Data for an imaginary-time Green's function at 16 times are projected onto the singular vectors of the kernel that links them to the spectrum. Does the tenth coefficient, $a_{10}$, contain signal or only noise? Let $m_i$ be the clean value of coefficient $i$, here computed from a model spectrum of two Gaussians. Each data set adds independent Gaussian noise of zero mean and standard deviation $\sigma$.

Averaging $N$ data sets leaves $m_i$ unchanged and reduces the noise variance to $\sigma^2/N$. The mean square of the averaged coefficient is therefore $m_i^2+\sigma^2/N$. Divided by the remaining noise, its root is

$$R_i=\sqrt{1+N\,m_i^2/\sigma^2}.$$

With noise alone, $R_i=1$ for every $N$. With signal, a chosen level $R$ is reached at

$$N=(R^2-1)\,\sigma^2/m_i^2 .$$

Thus a coefficient smaller by $d$ decades needs $2d$ more decades of data, whatever $R$ is chosen.

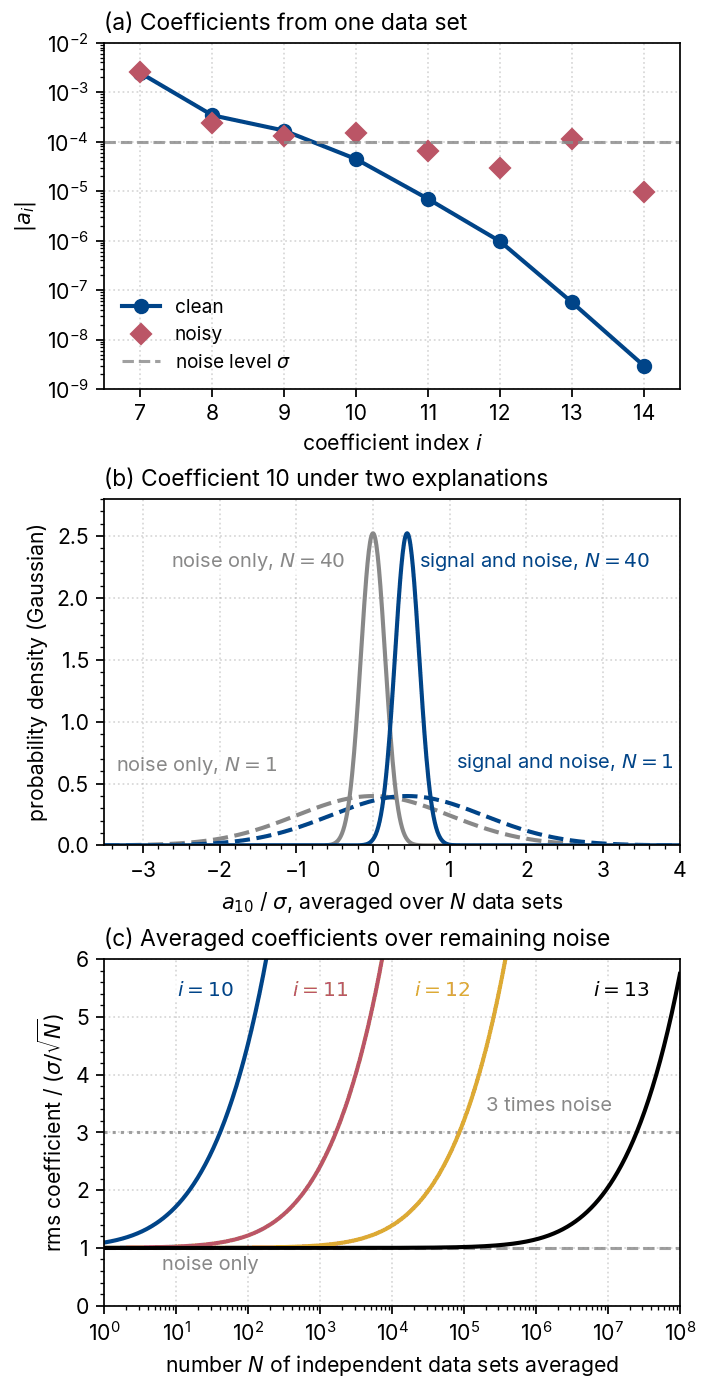

**Test.** In (a), measure the drop of the blue line from $i=12$ to $i=13$ in decades and double it. The result should be the horizontal distance between the yellow and black curves in (c), at the dotted line and equally at height 5. It is: the curves are shifted copies of one another.

**Plan.** One data set cannot decide: in (a) the diamonds at 10 and 13 have similar heights, although their clean values differ by almost three decades. For $i=10$, $R=3$ requires about 40 sets, which gives the solid curves in (b). Fix the sign of $m_{10}$ as positive, as drawn, and decide for signal if the average lies to the right of their crossing.

The crossing lies midway between the peaks, at a distance from each of

$$z=\frac{\sqrt N\,m_{10}}{2\sigma}=\frac{\sqrt{R^2-1}}{2}=\sqrt2$$

standard deviations. Either explanation would then be mistaken for the other in about 8% of trials. Requiring $z=2$ doubles the number of sets to about 80 and lowers this risk to about 2%.